\section*{Boron isotope shift of a band: which way does it move, and how far?}

My emitter is a model of boron monoxide in a process plasma that contains boron and oxygen. It has two electronic states, each with a Morse well, and I compare the band positions of $^{10}$BO and $^{11}$BO. I want to know how the isotope shift of the 0--0 band responds when I change one thing at a time: the half quantum in the action rule, the oxygen isotope, the depth of the upper well, its steepness, or the upper vibrational level.

\textbf{Premises and conventions.} The molecule does not rotate. The wells and the separation of their minima are the same for both boron isotopes. In each state
\begin{equation}
V(x)=D\left(1-e^{-ax}\right)^2 ,
\end{equation}
where $x$ is the bond length minus its equilibrium value, and I let $x$ run over the whole real line. Energies $E$ count from the minimum of the well. One prime marks the upper state, two primes the lower. A band $v'$--$v''$ joins level $v'$ of the upper state to level $v''$ of the lower. Its isotope shift is
\begin{equation}
S_{v'v''}=\tilde\nu(^{10}\mathrm{BO})-\tilde\nu(^{11}\mathrm{BO}),
\end{equation}
with $\tilde\nu$ the wavenumber. A negative $S$ means that the band of the lighter molecule lies to the red.

The masses are 10.013 amu and 11.009 amu for boron and 15.995 amu for oxygen. For the wells I take assumed parameters: $D'=$ 5.0 eV and $a'=$ 2.0 \AA$^{-1}$ above, $D''=$ 8.0 eV and $a''=$ 2.4 \AA$^{-1}$ below. All shifts that follow are therefore results of this model.

\section*{From the action to the levels}

The action is the integral of the momentum over a full vibration. With $y=e^{-ax}$ and $e=\sqrt{E/D}<1$ it becomes
\begin{equation}
J=\oint p\,dx=\frac{2\sqrt{2\mu D}}{a}\int_{1-e}^{1+e}\frac{\sqrt{e^2-(1-y)^2}}{y}\,dy .
\end{equation}
I put $y=1+e\cos\theta$ and split the numerator:
\begin{equation}
\int_0^\pi\frac{e^2\sin^2\theta}{1+e\cos\theta}\,d\theta
=\int_0^\pi\left[1-e\cos\theta-\frac{1-e^2}{1+e\cos\theta}\right]d\theta .
\end{equation}
The last term integrates to $\pi\sqrt{1-e^2}$, because $\int_0^\pi d\theta/(1+e\cos\theta)=\pi/\sqrt{1-e^2}$. Hence
\begin{equation}
J=h\lambda\left(1-\sqrt{1-E/D}\right),\qquad \lambda=\frac{\sqrt{2\mu D}}{a\hbar}.
\end{equation}
Now I impose $J=uh$ with $u=n+\tfrac12$ and $n=0,1,2,\dots$ The square root is $1-u/\lambda$, which requires $u<\lambda$ for a bound level, and squaring gives
\begin{equation}
E=\hbar\omega u-\frac{(\hbar\omega)^2u^2}{4D},\qquad \omega=a\sqrt{\frac{2D}{\mu}},\qquad u<\lambda=\frac{2D}{\hbar\omega}.
\end{equation}

I check this against the Schr\"odinger equation. With $z=2\lambda e^{-ax}$ and $\kappa=\lambda\sqrt{1-E/D}$ it reads
\begin{equation}
z^2\psi''+z\psi'+\left(-\frac{z^2}{4}+\lambda z-\kappa^2\right)\psi=0 ,
\end{equation}
where primes on $\psi$ and $w$ are derivatives in $z$. Decay at large $x$, which is $z\to0$, selects $\psi=z^\kappa e^{-z/2}w$ with $w$ regular at $z=0$ and
\begin{equation}
zw''+(2\kappa+1-z)w'+\left(\lambda-\kappa-\tfrac12\right)w=0 .
\end{equation}
Unless $\lambda-\kappa-\tfrac12$ is a non-negative integer $n$, the regular $w$ grows as $e^z$ times a power, and $\psi$ cannot be normalised. So $\lambda-\kappa=n+\tfrac12$ with $\kappa>0$. But the action was $J=h(\lambda-\kappa)$. The half-quantum rule thus gives the exact bound levels of the Morse well on the full line.

\section*{From the levels to the shift}

Since $\omega$ contains the mass, I write the levels so that the mass stands in the open:
\begin{equation}
E=\hbar a u\sqrt{\frac{2D}{\mu}}-\frac{\hbar^2a^2u^2}{2\mu}.
\end{equation}
The depth has dropped out of the second term. I will need that below.

Let $\mu_{10}$ and $\mu_{11}$ be the two reduced masses. Their reciprocals differ by
\begin{equation}
\Delta=\frac1{\mu_{10}}-\frac1{\mu_{11}}=\frac1{m_{10}}-\frac1{m_{11}}>0 ,
\end{equation}
in which the oxygen mass cancels. For the square roots I define a mean mass $M$ by
\begin{equation}
\frac{2}{\sqrt M}=\frac1{\sqrt{\mu_{10}}}+\frac1{\sqrt{\mu_{11}}},\qquad
M=\frac{4\mu_{10}}{\left(1+\sqrt{\mu_{10}/\mu_{11}}\right)^2},
\end{equation}
so that $\mu_{10}^{-1/2}-\mu_{11}^{-1/2}=\Delta\sqrt M/2$. The energy of a level in $^{10}$BO minus that in $^{11}$BO is then
\begin{equation}
\delta(u)=\tfrac12\hbar a\Delta\,u\left(\sqrt{2DM}-\hbar a u\right),
\end{equation}
and the band shift follows as
\begin{equation}
hc\,S_{v'v''}=\delta'(v'+\tfrac12)-\delta''(v''+\tfrac12).
\end{equation}
Here the primes on $\delta$ name the electronic state. For the 0--0 band this is
\begin{equation}
hc\,S_{00}=\frac{\hbar\Delta}{4}\left[a'\sqrt{2D'M}-a''\sqrt{2D''M}-\frac\hbar2\left(a'^2-a''^2\right)\right].
\end{equation}

\textbf{Reference case.} The harmonic wavenumbers $\omega/(2\pi c)$ of $^{11}$BO are 1292 cm$^{-1}$ above and 1960 cm$^{-1}$ below. The upper well is the softer one. The lighter boron raises both zero-point energies, the lower state's more, and the transition loses energy. I expect a red shift. The formula gives $S_{00}=$ −9.64 cm$^{-1}$.

\section*{Change 1: take away the half quantum}

\textbf{Reasoning.} Suppose the rule were $J=nh$. The lowest level would then have zero action and would sit at the minimum of the well. A minimum does not depend on the mass, so the isotopes would agree in both states and the 0--0 shift would vanish. Starting from a red shift, the response is positive and equals the whole of $|S_{00}|$.

What about the 1--0 band? Without the half quantum its upper level has $u=1$ in place of $\tfrac32$, and its lower level $u=0$ in place of $\tfrac12$. Both states lose half a unit of $u$, and the stiffer lower state loses more isotope displacement. This shift should therefore move up as well.

\textbf{Calculation.} With $J=nh$ I have $S_{00}=0$, a response of 9.64 cm$^{-1}$. For the 1--0 band, $S_{10}$ goes from 26.6 cm$^{-1}$ to $\delta'(1)/(hc)=$ 36.9 cm$^{-1}$.

Which of these numbers carries the evidence? The step from the 0--0 shift to the 1--0 shift is $\delta'(\tfrac32)-\delta'(\tfrac12)$ under one rule and $\delta'(1)$ under the other. Subtracting,
\begin{equation}
\delta'(1)-\left[\delta'(\tfrac32)-\delta'(\tfrac12)\right]=\tfrac12\hbar^2a'^2\Delta ,
\end{equation}
which is 0.609 cm$^{-1}$, smaller than $|S_{00}|$. In this model the offset of the shifts separates the rules more widely than their first step does. Under the premises above, a non-zero 0--0 shift excludes $J=nh$.

\section*{Change 2: heavier oxygen in both molecules}

I replace the oxygen by the isotope of 17.999 amu and again compare the two borons.

\textbf{Reasoning.} My first thought is that a heavier molecule vibrates more slowly, so every isotope effect should shrink. That confuses the size of the zero-point energy with its sensitivity to the boron mass. In the centre-of-mass frame the displacements of the two atoms are inversely proportional to their masses. With heavier oxygen, boron does more of the moving, and exchanging the boron matters more in relative terms.

The formula settles the competition. $\Delta$ contains no oxygen mass. $M$ rises with the oxygen mass, because both reduced masses do. The terms in $\sqrt M$ carry the factor $a'\sqrt{D'}-a''\sqrt{D''}$, which is negative here. The remaining term does not change. The red shift must grow.

\textbf{Calculation.} The response is
\begin{equation}
hc\,\delta S=\frac{\hbar\Delta}{4}\left(\sqrt{2M_{18}}-\sqrt{2M_{16}}\right)\left(a'\sqrt{D'}-a''\sqrt{D''}\right),
\end{equation}
where the index on $M$ names the oxygen isotope. $M$ goes from 6.336 amu to 6.628 amu, and $S_{00}$ goes to −9.87 cm$^{-1}$. The response is −0.222 cm$^{-1}$, to the red as argued.

\section*{Change 3: a deeper upper well}

I multiply $D'$ by 1.1 and keep $a'$ fixed.

\textbf{Reasoning.} At fixed $a'$ a deeper well is stiffer at its minimum, since $\omega'\propto\sqrt{D'}$. The upper zero-point energy gains sensitivity to the boron mass and cancels more of the lower state's contribution. The red shift shrinks. The quadratic term of the level formula takes no part, because it does not contain the depth.

\textbf{Calculation.} With $f$ the factor applied to $D'$,
\begin{equation}
hc\,\delta S=\frac{\hbar\Delta}{4}\,a'\sqrt{2D'M}\left(\sqrt f-1\right).
\end{equation}
This is a response of 0.915 cm$^{-1}$, and $S_{00}$ becomes −8.73 cm$^{-1}$.

If I keep deepening the well, the shift must pass through zero. Setting $S_{00}=0$ gives
\begin{equation}
\sqrt{2D'_0M}=\frac{a''}{a'}\left(\sqrt{2D''M}-\frac{\hbar a''}2\right)+\frac{\hbar a'}2 ,
\end{equation}
or $D'_0=$ 11.5 eV. Beyond this depth the lighter molecule's band lies to the blue. At this depth the shift vanishes although the half quantum is present. So the inference of Change 1 runs one way: a non-zero 0--0 shift excludes $J=nh$, but a zero shift does not establish it.

\section*{Change 4: a steeper upper well}

Now I multiply $a'$ by the same factor and keep $D'$ at its reference value.

\textbf{Reasoning.} The frequency is proportional to $a'$ itself, not to a square root. For a small relative change I therefore expect about twice the response of Change 3 from the harmonic part, with the same sign. But steepness also enters the quadratic term, which lowers the levels, and lowers them more for the lighter molecule. That opposes the gain. The gain wins while $\hbar a'<\sqrt{2D'M}$, as differentiation of $\delta'(\tfrac12)$ with respect to $a'$ shows, and the inequality holds over the whole change.

\textbf{Calculation.} The response is
\begin{equation}
hc\,\delta S=\frac{\hbar\Delta}{4}\left[(f-1)\,a'\sqrt{2D'M}-\frac\hbar2(f^2-1)\,a'^2\right],
\end{equation}
or 1.84 cm$^{-1}$, and $S_{00}$ becomes −7.80 cm$^{-1}$. Divided by the response to depth this is 2.01. The harmonic parts alone would have the ratio $\sqrt f+1$, which is 2.05; the quadratic term accounts for the difference.

\section*{Change 5: a higher upper level}

I restore the reference wells, keep $v''=0$ and raise $v'$.

\textbf{Reasoning.} One quantum more in the upper state triples $u'$ from $\tfrac12$ to $\tfrac32$. The upper displacement then overtakes that of the lower zero-point level, and the shift changes sign to the blue.

It is tempting to continue in a straight line, with each further quantum adding the same amount. The well forbids this. Both isotopic ladders end below the same energy $D'$, so a displacement that grows from the bottom must be held back near the top. Somewhere between there is a largest shift.

\textbf{Calculation.} For the first step, $S_{10}=$ 26.6 cm$^{-1}$, a response of 36.3 cm$^{-1}$. For the turning point I treat $u$ as continuous and set the derivative of $\delta'(u)$ to zero:
\begin{equation}
u_*=\frac{\sqrt{2D'M}}{2\hbar a'},\qquad \frac1{u_*}=\frac1{\lambda'_{10}}+\frac1{\lambda'_{11}},\qquad
\delta'(u_*)=\frac{\Delta M D'}{4}.
\end{equation}
The middle relation places $u_*$ below both limits $\lambda'_{10}=$ 60.7 and $\lambda'_{11}=$ 62.4, so the maximum lies among the bound levels. Here $u_*=$ 30.8. Because $\delta'(u)$ is a parabola, the largest shift belongs to the half-integer nearest $u_*$, which is $v'=$ 30. There the band shift is 549 cm$^{-1}$.

At $u_*$ the quadratic term has removed half of the linear one, so the straight line would have given twice the displacement $\delta'(u_*)$. The middle relation also says that $u_*/\lambda'_{10}+u_*/\lambda'_{11}=1$. With $E/D'=1-(1-u/\lambda')^2$ the two energies at $u_*$ therefore lie on either side of $\tfrac34D'$, the lighter molecule's above it. The steepness $a'$ sets the quantum number of the turning point, but not the size of the displacement there.

The full shift $S_{v'0}$ is set against the straight line that remains when the quadratic term of $\delta'$ is dropped, with the reference wells, oxygen of 15.995 amu and $v''=0$ held fixed and $v'$ drawn as continuous. The two stay close only for the lowest levels. The line keeps climbing, while the full shift turns over at $v'=$ 30 and falls back close to zero near the top of the well.

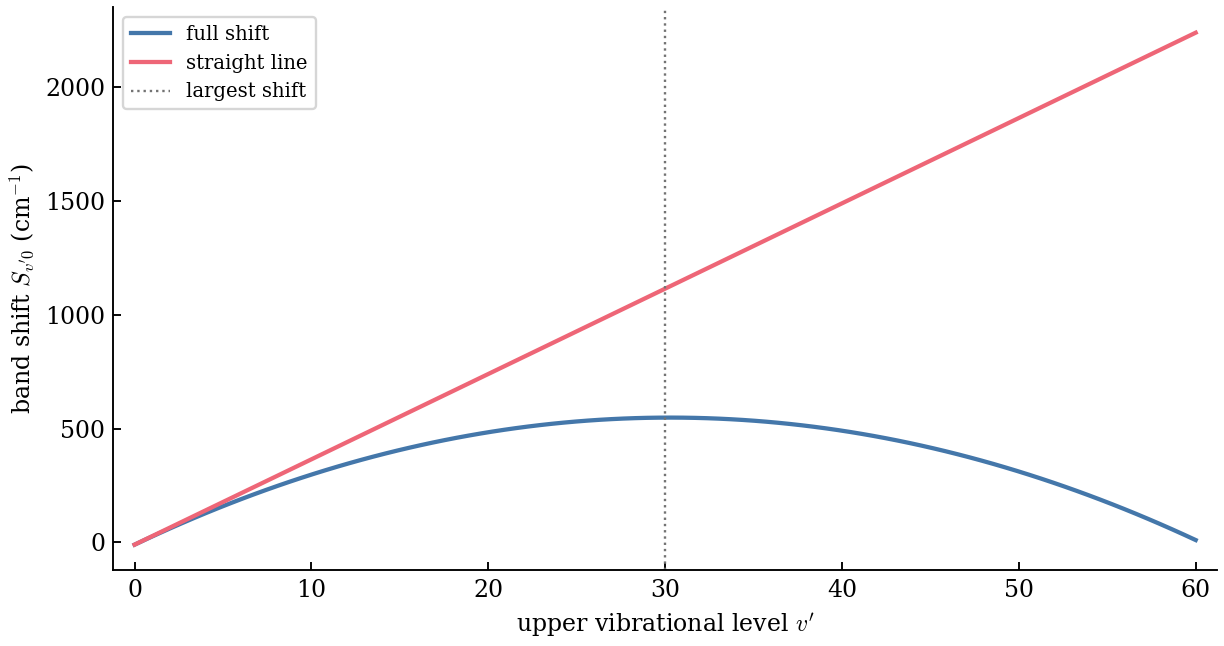

\section*{The answers side by side}

Each row starts from the reference case. All entries are in cm$^{-1}$.

\begin{center}
\begin{tabular}{lrr}
Change & new shift & response \\
\hline
$J=nh$ & 0 & 9.64 \\
heavier oxygen & −9.87 & −0.222 \\
$D'$ times 1.1 & −8.73 & 0.915 \\
$a'$ times 1.1 & −7.80 & 1.84 \\
$v'=1$ in place of $0$ & 26.6 & 36.3 \\
\end{tabular}
\end{center}

Heavier oxygen deepens the red shift. A deeper or steeper upper well weakens it, one upper quantum reverses it, and removal of the half quantum abolishes it.